\section*{Premises and conventions}

I consider a potential energy $V(\mathbf r)$ of $d$ Cartesian coordinates, three times continuously differentiable, with force $\mathbf F = -\nabla V$. Vectors are columns and lengths are Euclidean. For a unit vector $\mathbf N$ I define the reflected force
\begin{equation}\label{G}
\mathbf G = \mathbf F - 2(\mathbf F\cdot\mathbf N)\mathbf N = R\mathbf F, \qquad R = 1 - 2\mathbf N\mathbf N^{T}.
\end{equation}
In dimer translation, $\mathbf r$ is the midpoint of the dimer, $\mathbf F$ is the force at that midpoint and $\mathbf N$ is the dimer axis. For a climbing image, $\mathbf r$ is the position of the image, $\mathbf N$ is the unit tangent of the band there, and no spring force acts on the image. I give both the same equation of motion, without inertia and with unit mobility:
\begin{equation}\label{flow}
\dot{\mathbf r} = \mathbf G .
\end{equation}

Let $\mathbf r_*$ be a stationary point of $V$. I assume that its Hessian $H$ has no zero eigenvalue, and I order the eigenvalues as $\lambda_1 \le \dots \le \lambda_d$, with orthonormal eigenvectors $\mathbf e_i$. I call the point a saddle when $\lambda_1 < 0 < \lambda_2$, and then $\mathbf e_1$ is its unstable mode. The direction $\mathbf N$ may be constant or a continuously differentiable function of position near $\mathbf r_*$. Its angle to the unstable mode is defined by
\begin{equation}
\cos\theta = |\mathbf N(\mathbf r_*)\cdot\mathbf e_1|, \qquad 0 \le \theta \le 90^\circ .
\end{equation}
This range covers every case, because $R$ is unchanged when $\mathbf N$ is reversed.

I write $\boldsymbol\delta = \mathbf r - \mathbf r_*$. I say that the point \emph{attracts} if there are positive constants $C$ and $\gamma$ such that every solution starting close enough obeys $|\boldsymbol\delta(t)| \le C|\boldsymbol\delta(0)|e^{-\gamma t}$ for $t \ge 0$. It \emph{repels} if it attracts under the time-reversed flow. I use Lyapunov's linearisation theorem: a fixed point of a continuously differentiable vector field attracts in this exponential sense if and only if every eigenvalue of the Jacobian has a negative real part, and it is unstable if some eigenvalue has a positive real part.

\section*{Zeros of the reflected force}

The matrix $R$ is symmetric, and $\mathbf N^T\mathbf N = 1$ gives
\begin{equation}
R^TR = 1 - 4\mathbf N\mathbf N^T + 4\mathbf N(\mathbf N^T\mathbf N)\mathbf N^T = 1 .
\end{equation}
It reverses $\mathbf N$ and leaves every vector perpendicular to $\mathbf N$ unchanged. Its eigenvalues are therefore $-1$ once and $+1$ with multiplicity $d-1$, and I have
\begin{equation}\label{norm}
\det R = -1, \qquad |\mathbf G|^2 = \mathbf F^TR^TR\,\mathbf F = |\mathbf F|^2 .
\end{equation}
Hence $\mathbf G$ vanishes at the stationary points of $V$ and nowhere else, whatever $\mathbf N$ is. A misaligned direction neither shifts a fixed point nor creates a new one, and a convergence threshold on $|\mathbf G|$ is the same threshold on $|\mathbf F|$.

It remains to decide whether the motion approaches such a point. Along the flow the energy changes as
\begin{equation}
\dot V = -\mathbf F\cdot\mathbf G = -|\mathbf F|^2 + 2(\mathbf F\cdot\mathbf N)^2 .
\end{equation}
This is positive for a force along $\mathbf N$ and negative for a force across it, so the energy is not monotonic and I turn to the Jacobian.

\section*{Linearisation}

The product rule applied to Eq.~\eqref{G} gives
\begin{equation}\label{product}
\frac{\partial G_i}{\partial r_j} = \sum_k \frac{\partial R_{ik}}{\partial r_j}F_k - \sum_k R_{ik}\frac{\partial^{2}V}{\partial r_k\,\partial r_j}.
\end{equation}
The first sum contains all derivatives of $\mathbf N$, and it vanishes at $\mathbf r_*$ because $\mathbf F$ does. With $R$ evaluated at the stationary point, the linearised motion is
\begin{equation}\label{lin}
\dot{\boldsymbol\delta} = -A\boldsymbol\delta, \qquad A = RH = (1 - 2\mathbf N\mathbf N^T)H .
\end{equation}
The point attracts if and only if every eigenvalue $\mu$ of $A$ has a positive real part. A direction that varies with position thus has the same linear stability as one frozen at its value at $\mathbf r_*$.

The same argument covers a direction that depends on further moving variables $\mathbf z$, such as other images of a band or the orientation angles of a dimer. Suppose that $\dot{\mathbf z} = \mathbf Z(\mathbf r,\mathbf z)$, that $\mathbf Z$ and $\mathbf N$ are continuously differentiable, and that $(\mathbf r_*,\mathbf z_*)$ is a fixed point. The derivative $\partial\mathbf G/\partial\mathbf z = (\partial R/\partial\mathbf z)\mathbf F$ vanishes there, so the full Jacobian is block triangular:
\begin{equation}
J = \begin{pmatrix} -A & 0 \\ \partial\mathbf Z/\partial\mathbf r & \partial\mathbf Z/\partial\mathbf z \end{pmatrix}.
\end{equation}
Its eigenvalues are those of its two diagonal blocks. The condition on $A$ is therefore necessary for the coupled system to attract. Spring constants and rotation rates affect this condition through the final direction $\mathbf N(\mathbf r_*,\mathbf z_*)$ and in no other way.

From Eq.~\eqref{norm} I also get, in any dimension,
\begin{equation}\label{det}
\det A = -\det H .
\end{equation}
Since $A$ is real, its non-real eigenvalues come in conjugate pairs, and each pair contributes a positive factor $|\mu|^2$ to the determinant. If $H$ has an even number of negative eigenvalues, then $\det A < 0$, so $A$ has a negative real eigenvalue and the point is unstable. A minimum is thus unstable for every $\mathbf N$, and in two dimensions so is a maximum. In two dimensions this leaves the saddles as the sole candidates.

\section*{The saddle in two dimensions}

I take $d = 2$ and $\lambda_1 < 0 < \lambda_2$, and I use $\mathbf e_1$ and $\mathbf e_2$ as axes, with their signs chosen so that $\mathbf N = (\cos\theta, \sin\theta)^T$. The identities $1 - 2\cos^2\theta = -\cos2\theta$, $1 - 2\sin^2\theta = \cos2\theta$ and $2\sin\theta\cos\theta = \sin2\theta$ give
\begin{equation}\label{R2}
R = \begin{pmatrix} -\cos2\theta & -\sin2\theta \\ -\sin2\theta & \cos2\theta \end{pmatrix}.
\end{equation}
Multiplication from the right by $H = \mathrm{diag}(\lambda_1,\lambda_2)$ scales the two columns:
\begin{equation}
A = \begin{pmatrix} -\lambda_1\cos2\theta & -\lambda_2\sin2\theta \\ -\lambda_1\sin2\theta & \lambda_2\cos2\theta \end{pmatrix}.
\end{equation}
I read off the trace $T$ and the determinant $D$:
\begin{equation}\label{TD}
T = (\lambda_2 - \lambda_1)\cos2\theta, \qquad
D = -\lambda_1\lambda_2(\cos^22\theta + \sin^22\theta) = -\lambda_1\lambda_2 > 0 .
\end{equation}
The determinant is independent of the angle, as Eq.~\eqref{det} requires. The eigenvalues solve $\mu^2 - T\mu + D = 0$, so that
\begin{equation}\label{mu}
\mu_\pm = \tfrac12\left(T \pm \sqrt{T^2 - 4D}\right).
\end{equation}
If the roots are real, their product $D$ is positive, so they share a sign, and this is the sign of their sum $T$. If they are not real, both have real part $T/2$. In either case both real parts have the sign of $T$. Because $\lambda_2 - \lambda_1 > 0$, that is the sign of $\cos2\theta$, and I obtain the criterion
\begin{equation}\label{main}
\boxed{\text{the saddle attracts} \iff \cos2\theta > 0 \iff \theta < 45^\circ .}
\end{equation}
For $\theta > 45^\circ$ both real parts are negative and the saddle repels. The threshold does not depend on either curvature.

To find the shape of the trajectories I rewrite the discriminant, using $(\lambda_2 - \lambda_1)^2 + 4\lambda_1\lambda_2 = (\lambda_1 + \lambda_2)^2$:
\begin{equation}
T^2 - 4D = (\lambda_1 + \lambda_2)^2 - (\lambda_2 - \lambda_1)^2\sin^22\theta .
\end{equation}
The opposite signs of the curvatures imply $|\lambda_1 + \lambda_2| < \lambda_2 - \lambda_1$. The discriminant therefore vanishes at an angle $\theta_n < 45^\circ$ given by
\begin{equation}\label{thn}
\sin2\theta_n = \frac{|\lambda_1 + \lambda_2|}{\lambda_2 - \lambda_1}, \qquad \cos^22\theta_n = \frac{4D}{(\lambda_2 - \lambda_1)^2}.
\end{equation}
For $\theta \le \theta_n$ the roots are real and positive, and the saddle is a stable node of the flow; at $\theta = 0$ its decay rates are $|\lambda_1|$ and $\lambda_2$. For $\theta_n < \theta < 45^\circ$ it is a stable focus, approached on a spiral with decay rate $T/2$ and angular frequency $\omega = \sqrt{D - T^2/4}$. Replacing $\theta$ by $90^\circ - \theta$ reverses $T$ and keeps $D$. The saddle is thus an unstable focus for $45^\circ < \theta < 90^\circ - \theta_n$ and an unstable node beyond.

As $\theta$ increases at fixed curvatures, here with $\lambda_2 = 3|\lambda_1|$, the eigenvalues $\mu_\pm$ plotted in the figure merge at $\theta_n = 15^\circ$, form a complex conjugate pair, and become real again at $75^\circ$. Their common real part changes sign at $45^\circ$, where the imaginary part is largest and attraction gives way to repulsion.

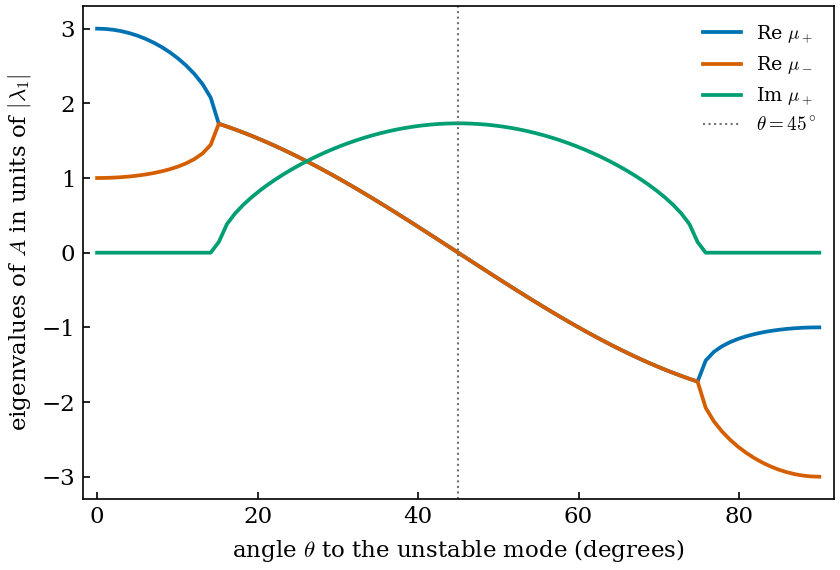

The criterion can be stated without the eigenvectors. The curvatures along and across $\mathbf N$ are $C_\parallel = \lambda_1\cos^2\theta + \lambda_2\sin^2\theta$ and $C_\perp = \lambda_1\sin^2\theta + \lambda_2\cos^2\theta$, and subtraction gives
\begin{equation}
T = C_\perp - C_\parallel .
\end{equation}
The saddle attracts if and only if the curvature along $\mathbf N$ is lower than the curvature across it. The condition $C_\parallel < 0$ is a different one, since it means $\tan^2\theta < |\lambda_1|/\lambda_2$. If $|\lambda_1| > \lambda_2$, there are angles above $45^\circ$ at which $C_\parallel$ is negative and the saddle repels. If $|\lambda_1| < \lambda_2$, there are angles below $45^\circ$ at which $C_\parallel$ is positive and the saddle attracts.

\section*{The boundary angle}

At $\theta = 45^\circ$ the eigenvalues are $\pm i\sqrt D$. Exponential attraction is excluded, and I show that the Hessian does not decide whether a slower approach occurs. In dimensionless coordinates $(x,y)$ I take
\begin{equation}
V = \tfrac12(y^2 - x^2) + \kappa\,xy(x^2 + y^2), \qquad \mathbf N = (1,1)^T/\sqrt2 ,
\end{equation}
whose Hessian at the origin is the same for every $\kappa$. Equation~\eqref{R2} gives $\dot x = \partial_yV = y + \kappa(x^3 + 3xy^2)$ and $\dot y = \partial_xV = -x + \kappa(3x^2y + y^3)$. For $s = x^2 + y^2$ the harmonic terms cancel:
\begin{equation}
\dot s = 2\kappa(x^4 + 6x^2y^2 + y^4) = 2\kappa(s^2 + 4x^2y^2).
\end{equation}
For $\kappa < 0$ I have $\dot s \le -2|\kappa|s^2$, which integrates to $s(t) \le s(0)/[1 + 2|\kappa|s(0)t]$, so the point creeps into the saddle. For $\kappa > 0$ I have $\dot s \ge 2\kappa s^2$ and it leaves. For $\kappa = 0$ it moves on a circle. The equivalence in Eq.~\eqref{main} thus needs the exponential definition of attraction at this one angle.

\section*{Moving directions and more dimensions}

I now allow any $d \ge 2$ and any piecewise continuous direction $\mathbf N(t)$, with $\cos\theta(t) = |\mathbf N(t)\cdot\mathbf e_1|$. This includes a dimer whose axis is still turning while it translates. Let $S = 1 - 2\mathbf e_1\mathbf e_1^T$ be the reflection along the unstable mode. At a saddle the matrix $HS$ is symmetric with the positive eigenvalues $|\lambda_i|$, so that
\begin{equation}
W = \tfrac12\boldsymbol\delta^THS\,\boldsymbol\delta = \tfrac12\sum_i|\lambda_i|\delta_i^2
\end{equation}
is a positive definite measure of the distance from the saddle. With the harmonic force $\mathbf f = -H\boldsymbol\delta$ and the motion $\dot{\boldsymbol\delta} = R\mathbf f$, its derivative is
\begin{equation}
\dot W = \boldsymbol\delta^THSR\,\mathbf f = -\mathbf f^TSR\,\mathbf f .
\end{equation}
I split $\mathbf f$ into a part $\mathbf f_\parallel$ in a plane containing $\mathbf e_1$ and $\mathbf N$, and a remainder $\mathbf f_\perp$. Both reflections leave the remainder unchanged. Within the plane $S = \mathrm{diag}(-1,1)$ and $R$ has the form of Eq.~\eqref{R2}, so their product is a rotation:
\begin{equation}
SR = \begin{pmatrix} \cos2\theta & \sin2\theta \\ -\sin2\theta & \cos2\theta \end{pmatrix}.
\end{equation}
Its antisymmetric part drops out of the quadratic form, which leaves
\begin{equation}\label{Wdot}
\dot W = -\cos2\theta\,|\mathbf f_\parallel|^2 - |\mathbf f_\perp|^2 .
\end{equation}
In two dimensions $\mathbf f_\perp = 0$, and I recover the threshold of Eq.~\eqref{main} together with its geometric origin. Tilting the mirror by $\theta$ turns the reflected force by $2\theta$ away from $S\mathbf f = -\nabla W$, and its component along $-\nabla W$ changes sign when $2\theta$ passes a right angle.

Suppose that $\theta(t) \le \theta_0 < 45^\circ$ at all times, and let $\lambda_m$ be the smallest of the $|\lambda_i|$. Since $|\mathbf f|^2 = \sum_i\lambda_i^2\delta_i^2 \ge 2\lambda_mW$, Eq.~\eqref{Wdot} gives
\begin{equation}
\dot W \le -2\lambda_m\cos2\theta_0\;W .
\end{equation}
The anharmonic force adds $\boldsymbol\delta^THSR(\mathbf F - \mathbf f)$ to $\dot W$. Because $\mathbf F - \mathbf f = O(|\boldsymbol\delta|^2)$ and $R$ preserves lengths, this term is bounded by a constant times $|\boldsymbol\delta|^3$, with a constant independent of $\mathbf N$. Inside a small enough level surface of $W$ it is therefore below $\lambda_m\cos2\theta_0\,W$. There the trajectory stays inside the surface and $W$ decays exponentially. An angle bounded below $45^\circ$ is thus sufficient in any dimension, however the direction moves.

For $d > 2$ the condition is not necessary, as one example proves. I take $H = \mathrm{diag}(-1,1,9)$ and the constant direction $\mathbf N = (2,1,2)^T/3$, for which $\theta = 48.2^\circ$. Then
\begin{equation}
A = \frac19\begin{pmatrix} -1 & -4 & -72 \\ 4 & 7 & -36 \\ 8 & -4 & 9 \end{pmatrix}, \qquad
\det(\mu - A) = \mu^3 - \tfrac53\mu^2 + \tfrac{55}9\mu - 9 .
\end{equation}
By the Routh--Hurwitz criterion, all roots of $\mu^3 - c_2\mu^2 + c_1\mu - c_0$ have positive real parts if $c_2 > 0$, $c_0 > 0$ and $c_2c_1 > c_0$. Here $\tfrac53\cdot\tfrac{55}9 > 9$, so this saddle attracts. The necessity in Eq.~\eqref{main} belongs to two dimensions.

\section*{Finite steps}

I return to $d = 2$ and replace Eq.~\eqref{flow} by the iteration $\mathbf r_{n+1} = \mathbf r_n + h\,\mathbf G(\mathbf r_n)$ with a fixed $h > 0$. Its Jacobian at the saddle is $1 - hA$. The iteration converges locally at a geometric rate if and only if both multipliers $1 - h\mu_\pm$ lie inside the unit circle. Since
\begin{equation}
|1 - h\mu|^2 = 1 - h(\mu + \bar\mu) + h^2|\mu|^2 ,
\end{equation}
with $\bar\mu$ the complex conjugate of $\mu$, this requires $h < (\mu + \bar\mu)/|\mu|^2$ for both roots. For $\theta \ge 45^\circ$ no positive step satisfies it. At a stable node the larger root sets the tighter bound, and at a stable focus $\mu + \bar\mu = T$ and $|\mu|^2 = D$. The step must therefore stay below
\begin{equation}\label{hmax}
h_{\max} = \begin{cases} 2/\mu_+ , & \theta \le \theta_n , \\ T/D = \left(|\lambda_1|^{-1} + \lambda_2^{-1}\right)\cos2\theta , & \theta_n < \theta < 45^\circ . \end{cases}
\end{equation}
At a focus both multipliers have the same modulus $\rho$, with $\rho^2 = 1 - hT + h^2D$. This parabola has its minimum at $h = T/(2D) = h_{\max}/2$, where Eq.~\eqref{thn} gives
\begin{equation}\label{rho}
\rho_{\min}^2 = 1 - \frac{T^2}{4D} = 1 - \frac{\cos^22\theta}{\cos^22\theta_n}.
\end{equation}
As $\theta$ rises to $45^\circ$, the admissible step shrinks to zero and the best contraction factor tends to one.

\section*{Illustration: a three-image band on the M\"uller--Brown surface}

My band has two fixed end images $\mathbf r_-$ and $\mathbf r_+$ and one climbing image at $\mathbf r$. I define its direction by $\mathbf N = \boldsymbol\tau/|\boldsymbol\tau|$ with
\begin{equation}
\boldsymbol\tau = (1 - w)(\mathbf r - \mathbf r_-) + w(\mathbf r_+ - \mathbf r), \qquad 0 \le w \le 1 .
\end{equation}
The weight $w = 0$ gives the backward difference, $w = 1$ the forward difference and $w = 1/2$ the fixed chord between the ends. For an image higher in energy than both ends I also consider the weight $w_E = (V - V_-)/[(V - V_-) + (V - V_+)]$, where $V_\pm = V(\mathbf r_\pm)$. By Eq.~\eqref{product}, I need each of these tangents at the saddle and nowhere else. There $\boldsymbol\tau = (1 - w)\mathbf p + w\mathbf q$, with $\mathbf p = \mathbf r_* - \mathbf r_-$ and $\mathbf q = \mathbf r_+ - \mathbf r_*$. In components along $\mathbf e_1$ and $\mathbf e_2$,
\begin{equation}\label{band}
\tan\theta = \left|\frac{\tau_2}{\tau_1}\right|, \qquad \cos2\theta = \frac{(\tau_1 - \tau_2)(\tau_1 + \tau_2)}{\tau_1^2 + \tau_2^2}.
\end{equation}
Each factor in the numerator is linear in $w$, so its values at $w = 0$ and $w = 1$ fix its sign over the whole interval.

The M\"uller--Brown model surface is
\begin{equation}
V = \sum_{k=1}^4 K_k\exp\left[a_k(x - x_k)^2 + b_k(x - x_k)(y - y_k) + c_k(y - y_k)^2\right].
\end{equation}
All quantities are dimensionless, and the assumed parameters that define the model are:
\begin{center}
\begin{tabular}{crrrrrr}
$k$ & $K_k$ & $a_k$ & $b_k$ & $c_k$ & $x_k$ & $y_k$ \\ \hline
1 & -200 & -1.0 & 0 & -10.0 & 1.0 & 0 \\
2 & -100 & -1.0 & 0 & -10.0 & 0 & 0.5 \\
3 & -170 & -6.5 & 11.0 & -6.5 & -0.5 & 1.5 \\
4 & 15 & 0.7 & 0.6 & 0.7 & -1.0 & 1.0
\end{tabular}
\end{center}
Solving $\nabla V = 0$ by Newton's method, I locate the minima $M_1 = (-0.558, 1.442)$, $M_2 = (-0.050, 0.467)$ and $M_3 = (0.623, 0.028)$ and two saddles $X_1$ and $X_2$. For $X_1$ I take the band from $M_1$ to $M_2$, and for $X_2$ the band from $M_2$ to $M_3$. Equation~\eqref{band} does not depend on the signs of the eigenvectors, so I now fix them as $\mathbf e_1 = (\cos\phi, \sin\phi)^T$ and $\mathbf e_2 = (-\sin\phi, \cos\phi)^T$ with $|\phi| < 90^\circ$. Diagonalising the two Hessians gives:
\begin{center}
\begin{tabular}{ccc}
 & $X_1$ & $X_2$ \\ \hline
$(x,y)$ & (-0.822, 0.624) & (0.212, 0.293) \\
$(\lambda_1,\lambda_2)$ & (-750.9, 490.2) & (-735.2, 510.9) \\
$\phi$ & $-40.4^\circ$ & $-60.0^\circ$ \\
$\theta_n$ & $6.1^\circ$ & $5.2^\circ$ \\
$(p_1,p_2)$ & (0.329, -0.793) & (0.282, 0.140) \\
$(q_1,q_2)$ & (0.690, 0.380) & (0.435, 0.223)
\end{tabular}
\end{center}
At $X_2$ I find $p_1 > |p_2|$ and $q_1 > |q_2|$. Both factors in Eq.~\eqref{band} are then positive at both ends of the interval, so $X_2$ attracts for every weight. At $X_1$ the factor $\tau_1 - \tau_2$ is positive throughout, whereas $\tau_1 + \tau_2$ rises from a negative to a positive value and vanishes at
\begin{equation}
w_c = \frac{p_1 + p_2}{p_1 + p_2 - q_1 - q_2} = 0.303.
\end{equation}
Thus $X_1$ attracts if and only if $w > w_c$. The energies of $M_1$, $X_1$ and $M_2$ are -146.7, -40.7 and -80.8, which give $w_E = 0.726$, on the attracting side. Equations~\eqref{band}, \eqref{TD}, \eqref{mu} and \eqref{hmax} yield:
\begin{center}
\begin{tabular}{ccrrcl}
saddle & $w$ & $\theta$ (degrees) & $T$ & $h_{\max}$ & type \\ \hline
$X_1$ & 0 & 67.5 & -877 & none & unstable focus \\
$X_1$ & 1/2 & 22.1 & 891 & 0.00242 & stable focus \\
$X_1$ & $w_E$ & 5.6 & 1217 & 0.00305 & stable node \\
$X_1$ & 1 & 28.9 & 662 & 0.00180 & stable focus \\
$X_2$ & 0 & 26.5 & 750 & 0.00200 & stable focus \\
$X_2$ & 1 & 27.2 & 726 & 0.00193 & stable focus
\end{tabular}
\end{center}
With the chord as tangent, the climbing image spirals into $X_1$, and the step $h = 0.00121$ gives $\rho_{\min} = 0.679$ by Eq.~\eqref{rho}. With the backward difference and the same end images, the reflected force still vanishes at $X_1$, but the eigenvalues are $\mu_\pm = -438 \pm 419\,i$. A slightly displaced image then spirals away from the saddle, however small the step.